# Which change makes a boosted channel hold longer?

I take an inhibited NAND string whose channel has been boosted and isolated above a heavily doped p-well. How does the time for a prescribed loss of boost respond when I change the doping, the gate capacitance, the generation lifetime or the starting voltage, one at a time?

## The decay law

I measure the channel potential $V_{ch}$ from the grounded p-well. The surface band bending is $u^2=V_{ch}+\psi$, with $\psi$ constant during the decay. My premises are:

- a uniform, one-dimensional channel that holds electrons throughout the decay ($Q_n>0$ below), with constant gate voltage and constant stored cell charge;
- an abrupt depletion layer with fully ionized doping $N_a$;
- generation at the rate $n_i/\tau_g$ per volume throughout that layer, with every electron collected by the channel and every hole by the well;
- no other leakage.

The layer width is $W=\sqrt{2\varepsilon/(qN_a)}\,u$, and its charge per area has magnitude $Ku$, with $K=\sqrt{2q\varepsilon N_a}$. With gate capacitance $C$ per area and effective gate voltage $V_G'$ (flat-band voltage subtracted), the electron charge per area has magnitude

$$Q_n=C(V_G'-u^2)-Ku .$$

Generation supplies $dQ_n/dt=qn_iW/\tau_g=Gu$, where

$$G=\frac{qn_i}{\tau_g}\sqrt{\frac{2\varepsilon}{qN_a}} .$$

Differentiating $Q_n$ gives $-(2Cu+K)\,du/dt=Gu$. I divide by $u$ and integrate from $u_0$ down to $u$:

$$2C(u_0-u)+K\ln\frac{u_0}{u}=Gt .$$

"Depletion charge dominates" means $K>2Cu$: for a small change of $u$, the depletion charge changes by more than the gate charge. If I drop the gate term, $G/K=n_i/(N_a\tau_g)$ gives

$$t\to\frac{N_a\tau_g}{n_i}\ln\frac{u_0}{u},\qquad V_{ch}+\psi\to(V_{ch,0}+\psi)\,e^{-2n_it/(N_a\tau_g)} .$$

## Predictions before any numbers

I keep the initial and final band bending fixed, except when I change the starting voltage itself. A change of doping may shift $\psi$, but $\psi$ cancels from the drop in $V_{ch}$, so I still compare equal drops.

**Doping times 4.** The hold time rises. The layer is half as wide and generates half the current, while the depletion charge to be neutralized doubles. The depletion term alone gives a factor of 4; the gate term alone would give 2. Dominance puts the answer nearer 4.

**Doping divided by 4.** The hold time falls, by the same reasoning in reverse. The factor lies between 1/4 and 1/2, nearer 1/4.

**Gate capacitance times 2.** The hold time rises, but by less than half: only the smaller gate term doubles.

**Generation lifetime divided by 2.** The current doubles and neither charge term changes. The hold time halves.

**Higher start, same voltage drop.** The hold time falls. From the rate equation,

$$-\frac{dV_{ch}}{dt}=\frac{2Gu^2}{K+2Cu},$$

which increases with $u$. A higher boost widens the generating layer and also lowers the depletion capacitance.

## Calculation

For a model well I assume $N_a$ = 2 × 10¹⁸ cm⁻³, relative permittivity 12, $C$ = 1.4 × 10⁻³ F/m², $n_i$ = 10¹² cm⁻³, $\tau_g$ = 10 ns, $\psi$ = 0.9 V and $V_G'$ = 20 V. The reference decay runs from $V_{ch}$ = 1 V to 0.5 V; the higher one runs from 1.5 V to 1 V.

The gate term's share of the reference hold time is

$$f=\frac{2C(u_0-u_1)}{2C(u_0-u_1)+K\ln(u_0/u_1)},$$

where $u_1$ is the final value of $u$. Here $f$ = 0.303, and the reference hold time is 4.38 ms.

Multiplying the doping by $r$ multiplies $K$ by $\sqrt r$ and divides $G$ by $\sqrt r$. Multiplying $C$ by $r$ affects the gate term alone. Hence

$$\left.\frac{t'}{t}\right|_{N_a}=r(1-f)+\sqrt r\,f,\qquad
\left.\frac{t'}{t}\right|_{C}=1+(r-1)f .$$

For the higher start I put the new endpoints into the decay law.

| Single change | Depletion term alone: factor | Full law: factor | Hold time (ms) |
|---|---:|---:|---:|
| $N_a\times4$ | 4 | 3.39 | 14.9 |
| $N_a/4$ | 1/4 | 0.326 | 1.43 |
| $C\times2$ | 1 | 1.30 | 5.70 |
| $\tau_g/2$ | 1/2 | 0.500 | 2.19 |
| higher start | 0.765 | 0.798 | 3.50 |

The condition $K>2Cu$ holds throughout every decay in the table. At the assumed $V_G'$ each decay also starts with $Q_n>0$, and generation then raises $Q_n$, so each case stays within the setting. The signs agree with the predictions, and $f$ sets the correction to the doping estimates: it lowers the factor for heavier doping by $2f$ and raises the factor for lighter doping by $f/4$. The same share is the fractional gain in hold time from doubling $C$.

The multiplier $r$ is applied to $\tau_g$, $N_a$ or $C$, one at a time, and the plot shows the resulting hold time relative to the reference decay from 1 V to 0.5 V, with all other parameters held at their model values. For equal multipliers, the hold time responds most to the lifetime, slightly less to the doping and least to the gate capacitance. The lifetime line is also what the depletion term alone would give for the doping, so the gap between those two curves is the gate term's correction.

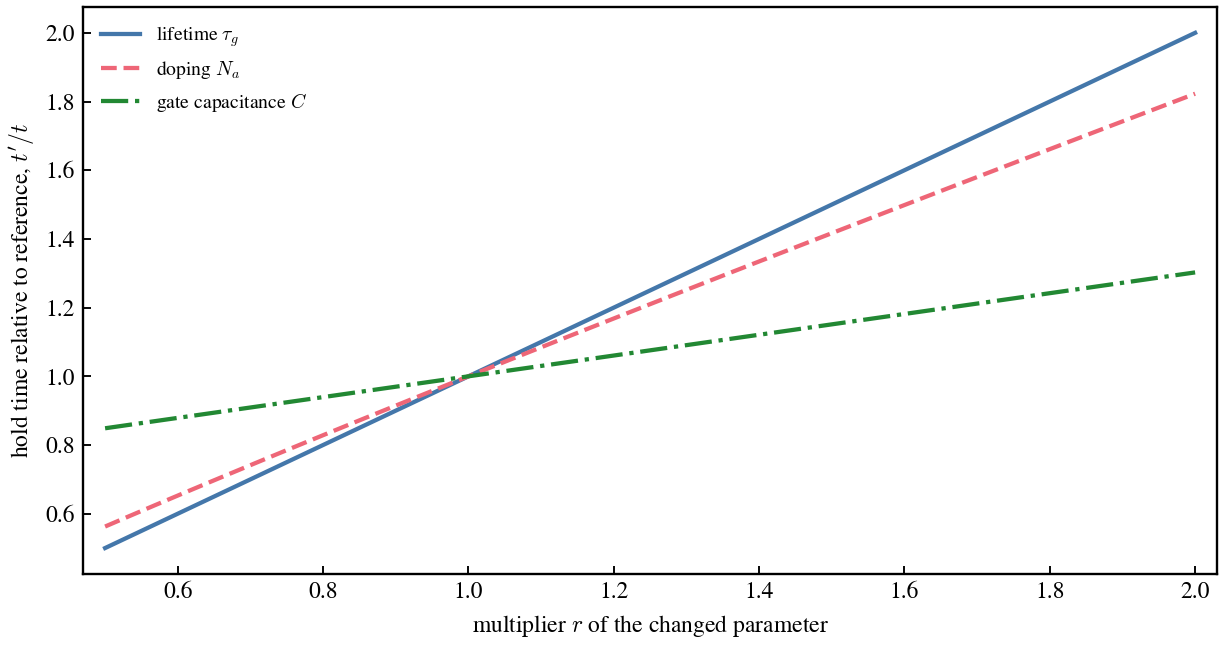

For these model parameters, quadrupling the doping therefore lengthens the hold time more than doubling the gate capacitance does. The doping acts on both the depletion charge and the generation current; the capacitance acts on the smaller charge term alone.